# Energy against entropy: the unbinding temperature of vortices

## Model and conventions

A phase $\theta(\mathbf x)$, defined modulo $2\pi$ on a two-dimensional region, has the energy

$$H=\frac J2\int|\nabla\theta|^2\,d^2x .\tag{1}$$

The stiffness $J>0$ is an energy and is taken to be independent of the temperature $T$. Boltzmann's constant is $k$, and $K=J/kT$. The following premises complete the model.

- A vortex of integer charge $q\neq0$ is a point around which $\theta$ increases by $2\pi q$ on a counterclockwise loop.
- A disc of radius $a$ around each vortex, its core, is left out of the integral (1) and is assigned an energy $E_c$. This energy may depend on $|q|$, but not on the size of the system or on other vortices.
- Edges are free: no condition is imposed on $\theta$ there.
- A set of vortices has the least energy compatible with its positions and charges. Smooth fluctuations about this minimum are given the same statistical weight for every set, so they cancel from ratios of probabilities.
- The statistics are classical, and a vortex has one position state per area $a^2$.

## Problem 1. The energy of one vortex

The system is a disc of radius $L>2a$.

(a) Find the energy of a vortex of charge $q$ at the centre.

(b) Bound the energy of a vortex that lies anywhere within $L/2$ of the centre.

**Solution.**

(a) Use polar coordinates $(\rho,\varphi)$ about the vortex. The radial derivative contributes a non-negative term, so $|\nabla\theta|^2\ge(\partial_\varphi\theta)^2/\rho^2$. On each circle the Cauchy–Schwarz inequality gives

$$(2\pi q)^2=\left(\int_0^{2\pi}\partial_\varphi\theta\,d\varphi\right)^2\le2\pi\int_0^{2\pi}(\partial_\varphi\theta)^2\,d\varphi .$$

A ring of width $d\rho$ therefore holds an energy of at least $\pi Jq^2\,d\rho/\rho$. Both inequalities become equalities for $\theta=q\varphi$, which is thus the minimising field, with $|\nabla\theta|=|q|/\rho$. Adding the core energy,

$$E=\frac J2\int_a^L\frac{q^2}{\rho^2}\,2\pi\rho\,d\rho+E_c=\pi Jq^2\ln\frac La+E_c .\tag{2}$$

Each doubling of $L$ adds the same energy $\pi Jq^2\ln2$, so the energy grows without bound with the size of the system.

(b) The annulus $a<\rho<L/2$ about the vortex lies inside the system. By the ring inequality it holds at least $\pi Jq^2\ln(L/2a)$, which is a lower bound. For an upper bound take $\theta=q\varphi$ as a trial field. The whole system lies inside $\rho<3L/2$, so this field costs at most $\pi Jq^2\ln(3L/2a)$. Hence

$$E=\pi Jq^2\left(\ln\frac La+\eta\right)+E_c,\qquad\ln\frac12\le\eta\le\ln\frac32 .\tag{3}$$

The position enters through the bounded term $\eta$. The coefficient of $\ln L$ is the same for all these positions.

## Problem 2. Entropy and free energy

Let the vortex of Problem 1 occupy any position within $L/2$ of the centre.

(a) Find its entropy, and its free energy up to terms that stay bounded as $L\to\infty$.

(b) Find the temperature above which a free vortex is favoured in a large system.

(c) Show that this temperature does not depend on the core.

**Solution.**

(a) The number of positions is $W=\pi(L/2)^2/a^2$, so

$$S=k\ln W=2k\ln\frac La+k\ln\frac\pi4 .\tag{4}$$

The statistical weight of the one-vortex states, relative to the state without a vortex, is the sum of $e^{-E/kT}$ over the $W$ positions. By (3) it equals $W$ times the Boltzmann factor of the energy (2) times the average of $e^{-\pi Kq^2\eta}$. This average lies between two positive constants that do not depend on $L$. Take $-kT$ times the logarithm of the weight, and drop this average and the last term of (4). The result is the energy–entropy balance

$$F=\left(\pi Jq^2-2kT\right)\ln\frac La+E_c .\tag{5}$$

(b) Energy and entropy both grow as $\ln L$, so the sign of the bracket decides the limit $L\to\infty$. For $kT<\pi Jq^2/2$ the free energy tends to $+\infty$, and the weight of a free vortex vanishes. For $kT>\pi Jq^2/2$ it tends to $-\infty$, and the one-vortex states outweigh the state without a vortex by an unbounded factor.

The threshold is proportional to $q^2$, so the charges $q=\pm1$ reach it first. The estimate of the unbinding temperature is

$$\boxed{kT_v=\frac{\pi J}{2},\qquad\text{that is,}\qquad\pi K=2 .}\tag{6}$$

At any other temperature $\pi K=2T_v/T$. For unit charge define the fugacity $y=e^{-E_c/kT}$. The weight that belongs to (5) is then

$$e^{-F/kT}=y\left(\frac La\right)^{2-\pi K},\tag{7}$$

and doubling $L$ multiplies it by $2^{2-\pi K}$.

(c) A change of $E_c$ or of $a$ adds to (5) a term independent of $L$ and leaves the coefficient of $\ln L$ unchanged. The same is true if the radius $L/2$ of the allowed region is replaced by another fixed fraction of $L$ smaller than 1. At finite $L$ the expression (5) for unit charge vanishes at

$$T_0=T_v\left[1+\frac{E_c}{\pi J\ln(L/a)}\right].\tag{8}$$

The bounded terms dropped from (5) shift this zero at the same order, $1/\ln(L/a)$. All these shifts vanish as $L\to\infty$, and $T_v$ remains.

## Problem 3. The interaction of two vortices

A vortex of charge $q_1$ sits at the centre of the disc and one of charge $q_2$ at a distance $r$ from it. Find their energy in the limit $a/r\to0$, $r/L\to0$. For which charges is it independent of $L$?

**Solution.**

Let $\varphi_i$ be the polar angle about vortex $i$, which lies at $\mathbf x_i$. The field $\theta=q_1\varphi_1+q_2\varphi_2$ has the required windings. It solves Laplace's equation, the condition for a minimum of (1) in the interior. With $\hat{\mathbf z}$ normal to the plane,

$$\nabla\varphi_i=\frac{\hat{\mathbf z}\times(\mathbf x-\mathbf x_i)}{|\mathbf x-\mathbf x_i|^2}.$$

At a free edge the minimising field has zero normal derivative. The normal derivative of $\theta$ is of order $r/L^2$ at the outer edge and $1/r$ at the edges of the cores. The single-valued correction that cancels it is therefore of order $r/L$ and $a/r$ at these edges. Since (1) is quadratic about its minimum, this correction changes the energy by terms of order $J(r/L)^2$ and $J(a/r)^2$, which vanish in the stated limit.

Squaring $\nabla\theta$ gives two self terms and a cross term. In the limit each self term is given by (2). The integrand of the cross term has integrable singularities at the two vortices, so the cores may be included in its integral as $a/r\to0$. With $\mathbf x_1=0$ and $\varphi$ measured from the direction of $\mathbf x_2$,

$$E_{12}=Jq_1q_2\int\nabla\varphi_1\cdot\nabla\varphi_2\,d^2x=Jq_1q_2\int_0^Ld\rho\int_0^{2\pi}\frac{\rho-r\cos\varphi}{\rho^2+r^2-2\rho r\cos\varphi}\,d\varphi .$$

The last integrand is the real part of $1/(\rho-re^{i\varphi})$. For $\rho>r$ expand it as a geometric series in $(r/\rho)e^{i\varphi}$. The constant term is $1/\rho$, and the other terms integrate to zero, so the angular integral is $2\pi/\rho$. For $\rho<r$ the series runs in powers of $(\rho/r)e^{-i\varphi}$, multiplied by $-e^{-i\varphi}/r$. It has no constant term, and the angular integral vanishes. Therefore

$$E_{12}=2\pi Jq_1q_2\int_r^L\frac{d\rho}{\rho}=2\pi Jq_1q_2\ln\frac Lr .$$

Write $\ln(L/r)=\ln(L/a)-\ln(r/a)$ and add the self terms:

$$E=\pi J(q_1+q_2)^2\ln\frac La-2\pi Jq_1q_2\ln\frac ra+E_{c,1}+E_{c,2}.\tag{9}$$

The interaction is the second term, $-2\pi Jq_1q_2\ln(r/a)$. The radial force is $-\partial E/\partial r=2\pi Jq_1q_2/r$, so like charges repel and opposite charges attract.

The size of the system appears together with the total charge. The energy is independent of $L$ if and only if $q_1+q_2=0$. For charges $+1$ and $-1$,

$$E_{\rm pair}(r)=2E_c+2\pi J\ln\frac ra .\tag{10}$$

A neutral pair of given size thus has a non-zero Boltzmann factor in an infinite system at every $T>0$, including the range in which the weight (7) of a free vortex vanishes.

## Problem 4. The size of a pair

As a further premise, use (10) for all separations $r\ge a$. Treat different pairs as independent, which keeps the lowest order, $y^2$, in the fugacity. Bound the separation by a length $R$ that is subsequently sent to infinity.

(a) Find the number $n_p$ of pairs per unit area and the mean square size $\langle r^2\rangle$.

(b) Find the temperature at which $\langle r^2\rangle$ diverges, and the form of the divergence.

**Solution.**

(a) The two members of a pair have opposite charges and are distinguishable. Each has one state per area $a^2$. The number of pairs per unit area with the separation vector in $d^2r$ is therefore

$$dn_p=\frac{d^2r}{a^4}\,e^{-E_{\rm pair}/kT}=\frac{y^2}{a^4}\left(\frac ra\right)^{-2\pi K}d^2r .\tag{11}$$

Put $s=r/a$ and define

$$I_j=\int_1^{R/a}s^{\,j+1-2\pi K}\,ds .$$

Then $n_p=2\pi y^2I_0/a^2$ and $\langle r^2\rangle=a^2I_2/I_0$. As $R\to\infty$ the integral $I_j$ converges for $2\pi K>j+2$, with the value $1/(2\pi K-j-2)$. This gives

$$n_p=\frac{\pi y^2}{a^2(\pi K-1)}\quad(\pi K>1),\qquad\langle r^2\rangle=a^2\,\frac{\pi K-1}{\pi K-2}\quad(\pi K>2).\tag{12}$$

The fugacity cancels from the mean square size.

(b) Substituting $\pi K=2T_v/T$,

$$\langle r^2\rangle=a^2\,\frac{2T_v-T}{2(T_v-T)}\qquad(T<T_v).\tag{13}$$

As $T\to0$ the pairs shrink to the smallest allowed size $a$. As $T$ rises to $T_v$, the mean square size diverges as $(T_v-T)^{-1}$. The divergence lies at $\pi K=2$, the threshold (6) for a free vortex.

At $T_v$ itself keep $R$ finite. Then $I_2=\ln(R/a)$ and $I_0=\tfrac12(1-a^2/R^2)$, so

$$\langle r^2\rangle_{T_v}=\frac{2a^2\ln(R/a)}{1-a^2/R^2}.\tag{14}$$

Above $T_v$ the integral $I_2$ grows as $R^{4-2\pi K}$, faster than $I_0$, and the mean square size is again infinite in the limit. The pair density (12) stays finite at $T_v$, where it equals $\pi y^2/a^2$. The divergence is therefore produced by the tail of the size distribution.

## Problem 5. Why the two thresholds coincide

Let $l=\ln(r/a)$. Count the pairs with sizes between $l$ and $l+dl$ in an area $r^2$, and relate their number to the weight of a single vortex.

**Solution.**

The separations in this interval fill a ring of area $d^2r=2\pi r^2\,dl$. Multiplying (11) by the area $r^2$ gives

$$r^2\,dn_p=2\pi y^2\left(\frac ra\right)^{4-2\pi K}dl=2\pi\,y(l)^2\,dl,\qquad y(l)=y\,e^{(2-\pi K)l}.\tag{15}$$

Comparison with (7) shows that $y(l)$ is the weight of one vortex in a system of size $L=r$. A pair of size $r$ in an area $r^2$ has twice the energy of such a vortex and, up to a constant, twice its entropy. Its weight is accordingly the square of the single-vortex weight, up to a constant factor.

At fixed $K$ the fugacity at scale $l$ obeys

$$\frac{dy(l)}{dl}=(2-\pi K)\,y(l).$$

It decreases with scale for $T<T_v$ and increases for $T>T_v$. Integrating (15) over all sizes,

$$n_p\langle r^2\rangle=2\pi\int_0^\infty y(l)^2\,dl=\frac{\pi y^2}{\pi K-2}\qquad(\pi K>2),\tag{16}$$

in agreement with the product of the two expressions (12). The integral converges under the same condition under which the weight of a free vortex tends to zero. The two criteria test the sign of one exponent, $2-\pi K$.

## Problem 6. The effect of pairs on the stiffness

Impose a mean phase gradient $u$ along the $x$ direction of a periodic box much larger than $R$. Define the effective stiffness by $J_R=\partial^2w/\partial u^2$ at $u=0$, where $w$ is the free energy per unit area. Find $J_R$ to order $y^2$ for $T<T_v$, taking $R\to\infty$ after the derivative.

**Solution.**

Write $\theta=ux+\theta_p$, where $\theta_p$ is the field of one pair. Choose $\theta_p$ periodic, with a jump of $2\pi$ across the segment that joins the two vortices. The jump is no physical change of the phase and is not counted in the gradient. The energy (1) then consists of $Ju^2/2$ per unit area, the pair energy, and the cross term

$$Ju\int\partial_x\theta_p\,d^2x .$$

Along a line parallel to the $x$ axis that misses the segment, $\partial_x\theta_p$ integrates to zero by periodicity. Along a line that crosses the segment it integrates to $\pm2\pi$, to make up for the jump. If the separation vector makes the angle $\phi$ with the $x$ axis, the crossing lines fill a strip of width $r|\sin\phi|$. Reversing the pair reverses the sign. The cross term is thus $\pm2\pi Jur\sin\phi$, with one overall sign that drops out of the angular integral below.

Independent pairs form an ideal gas and contribute $-kT$ times their number to the free energy at fixed fugacity. Hence

$$w(u)=\frac12Ju^2-kT\int e^{\mp2\pi Kur\sin\phi}\,dn_p .$$

Differentiate twice at $u=0$. The angular mean of $\sin^2\phi$ is $\tfrac12$, so

$$J_R=J-\frac12kT\,(2\pi K)^2\,n_p\langle r^2\rangle .$$

With $kT\,K=J$ and (16),

$$J_R=J(1-\delta),\qquad\delta=2\pi^2K\,n_p\langle r^2\rangle=\frac{2\pi^3Ky^2}{\pi K-2}.\tag{17}$$

Since $\delta>0$, bound pairs lower the stiffness. The mean square size of Problem 4 measures this softening, and its divergence is a divergence of the term of order $y^2$ in the response to a phase gradient.

The estimate (6) is formed with the unscreened stiffness $J$. At any fixed $T<T_v$ the correction $\delta$ tends to zero as $y\to0$. At fixed $y$ it exceeds 1 in an interval below $T_v$, where the term of order $y^2$ is larger than the leading term.

## Problem 7. Stiffness and core of a Bose gas

Model a uniform two-dimensional gas of bosons of mass $m$ by a classical complex field $\psi$ with the energy

$$H=\int\left[\frac{\hbar^2}{2m}|\nabla\psi|^2+\frac g2\left(|\psi|^2-n\right)^2\right]d^2x,\qquad g=\frac{\hbar^2\tilde g}{m}.\tag{18}$$

Here $\tilde g>0$ is a dimensionless coupling and $n$ is the background density. As a premise of the model, $n$ is the same at every temperature and thermal fluctuations of $|\psi|$ are left out. Define the healing length $\xi=1/\sqrt{\tilde gn}$ and the thermal wavelength $\lambda=\sqrt{2\pi\hbar^2/mkT}$.

(a) Find $J$, and express the criterion (6) through $n\lambda^2$.

(b) Find $a$ and $E_c$ from the trial vortex $\psi=\sqrt n\,f(\rho)e^{i\varphi}$ with $f=\rho/\sqrt{\rho^2+b^2}$, by minimising over the width $b$ for $L\gg b$.

**Solution.**

(a) Away from the cores put $\psi=\sqrt n\,e^{i\theta}$. The second term of (18) vanishes, and the first becomes $(\hbar^2n/2m)|\nabla\theta|^2$. Comparison with (1) gives

$$J=\frac{\hbar^2n}{m},\qquad\pi K=\frac{\pi\hbar^2n}{mkT}=\frac{n\lambda^2}{2}.\tag{19}$$

The condition $\pi K=2$ becomes

$$\boxed{kT_v=\frac{\pi\hbar^2n}{2m},\qquad\text{that is,}\qquad n\lambda^2=4 .}\tag{20}$$

(b) For the trial field $|\nabla\psi|^2=n(f'^2+f^2/\rho^2)$, and $gn^2=J/\xi^2$. The energy (18) is

$$E=\pi J\int_0^L\left[f'^2+\frac{f^2}{\rho^2}+\frac{(1-f^2)^2}{\xi^2}\right]\rho\,d\rho .$$

Here $f'=b^2/(\rho^2+b^2)^{3/2}$ and $1-f^2=b^2/(\rho^2+b^2)$. The first and third integrals converge as $L\to\infty$:

$$\int_0^\infty\frac{b^4\rho\,d\rho}{(\rho^2+b^2)^3}=\frac14,\qquad\int_0^\infty\frac{b^4\rho\,d\rho}{(\rho^2+b^2)^2}=\frac{b^2}{2}.$$

The second is $\tfrac12\ln(1+L^2/b^2)$, which differs from $\ln(L/b)$ by a term that vanishes in that limit. Thus

$$E=\pi J\left[\ln\frac Lb+\frac14+\frac{b^2}{2\xi^2}\right].$$

The derivative of the bracket with respect to $b$ is $-1/b+b/\xi^2$. It vanishes at $b=\xi$, and the second derivative is positive. The minimum is $E=\pi J[\ln(L/\xi)+\tfrac34]$, which has the form (2) with

$$a=\xi,\qquad E_c=\frac34\pi J,\qquad y=e^{-3\pi K/4}.\tag{21}$$

By the variational principle this $E_c$ is an upper bound on the core energy of (18) for the choice $a=\xi$. It is adopted below as the core energy of the model. The coupling $\tilde g$ sets the length $\xi$ and is absent from the threshold (20).

## Problem 8. A uniform gas of sodium atoms

Apply the model of Problem 7 to bosonic Na atoms of mass 22.99 amu. The density is 8 μm⁻², and the gas fills a disc of radius 50 μm. The dimensionless coupling has the assumed value 0.1.

(a) Find the stiffness, the unbinding temperature and the thermal wavelength at that temperature.

(b) Find the core parameters, and the energy and entropy of a vortex of unit charge.

(c) At 100, 130, 250 and 400 nK, evaluate the free energy of a vortex, the change of its weight when $L$ is doubled, the root mean square pair size and $\delta$.

(d) Find the temperature at which $\delta=1$, and the density at which the threshold is reached at 130 nK.

**Solution.**

(a) Equation (19) gives $J/k$ = 169 nK. By (20),

$T_v=\pi\hbar^2n/2mk$ = **265 nK**.

At this temperature $\lambda=2/\sqrt n$ = 0.707 μm. These three values follow from the mass and the density and do not involve the assumed coupling.

(b) The core radius is $a=\xi$ = 1.12 μm, so $\ln(L/a)$ = 3.80. This length, and every result below that contains it, rests on the assumed coupling and belongs to the model.

From (21), $E_c/k$ = 398 nK. The energy (2) of a central vortex is $E/k$ = 2.41 μK, and the entropy in (5) is $S/k=2\ln(L/a)$ = 7.60. By (8) the expression (5) changes sign in this disc at $T_0$ = 317 nK, which tends to $T_v$ as the disc is enlarged at fixed density.

(c) With (21), the free energy (5) becomes

$$\frac{F}{kT}=(\pi K-2)\ln\frac L\xi+\frac34\pi K .$$

The pair size follows from (12) and $\delta$ from (17), both for $R\to\infty$.

| $T$ (nK) | $\pi K=n\lambda^2/2$ | $F/kT$ | $2^{2-\pi K}$ | $\sqrt{\langle r^2\rangle}$ (μm) | $\delta$ |
|---|---|---|---|---|---|
| 100 | 5.30 | 16.5 | 0.101 | 1.28 | 0.0111 |
| 130 | 4.08 | 11.0 | 0.237 | 1.36 | 0.0852 |
| 250 | 2.12 | 2.05 | 0.919 | 3.40 | 14.3 |
| 400 | 1.33 | −1.57 | 1.60 | diverges | diverges |

In the first three rows $T<T_v$: enlarging the disc suppresses a free vortex, and an independent pair has a finite mean square size. In the last row $T>T_v$: enlarging the disc favours a free vortex, and the mean square size diverges.

The lines of free energy against temperature for discs of different size all cross at $T_v$ = 265 nK, where the terms in $\ln L$ cancel and $F=E_c$. They show (5) for a unit charge at $L$ = 10, 50 and 500 μm, with $n$ = 8 μm⁻² and the assumed $\tilde g$ = 0.1 held fixed. A larger disc gives a steeper line, so its zero $T_0$ lies closer to $T_v$.

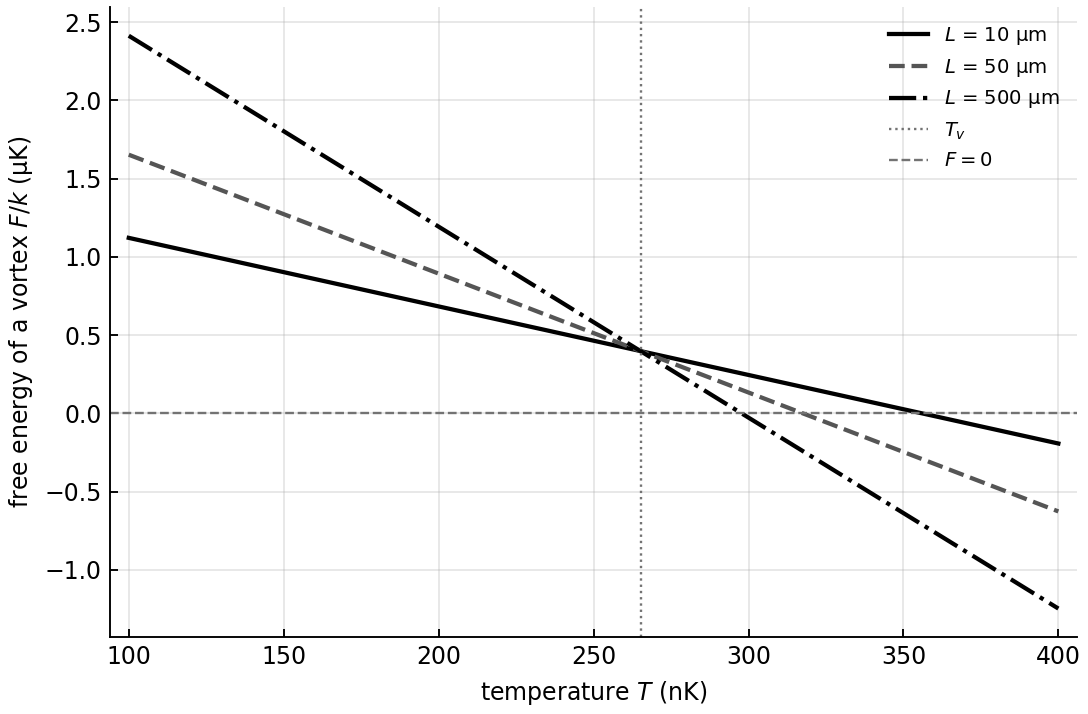

At 130 nK the density (12) corresponds to a mean number $\pi L^2n_p$ = 14.1 of pairs in the area of the disc, and they lower the stiffness by less than a tenth. At $T_v$, with separations bounded by $R=L$, equation (14) gives a root mean square size of 3.08 μm.

(d) With (21), the correction (17) is

$$\delta=2\pi^2\,\frac{\pi K}{\pi K-2}\,e^{-3\pi K/2}.$$

Both factors that contain $K$ decrease as $\pi K$ grows beyond 2, so $\delta$ rises monotonically from zero to infinity as $T$ goes from zero to $T_v$. The equation $\delta=1$ has one root, $\pi K$ = 2.81, which corresponds to 188 nK. Above this temperature the term of order $y^2$ in $J_R$ exceeds the leading term. The pair size in the third row is therefore that of an isolated pair with the unscreened stiffness, and its $\delta$ is no small correction.

Solving (20) for the density gives $n_v=2mkT/\pi\hbar^2$, which is 3.92 μm⁻² at 130 nK. The energy–entropy estimate for the model sodium gas thus places free vortices at densities below this value when the temperature is 130 nK, and at temperatures above 265 nK when the density is 8 μm⁻². Both points lie on the line $n\lambda^2=4$.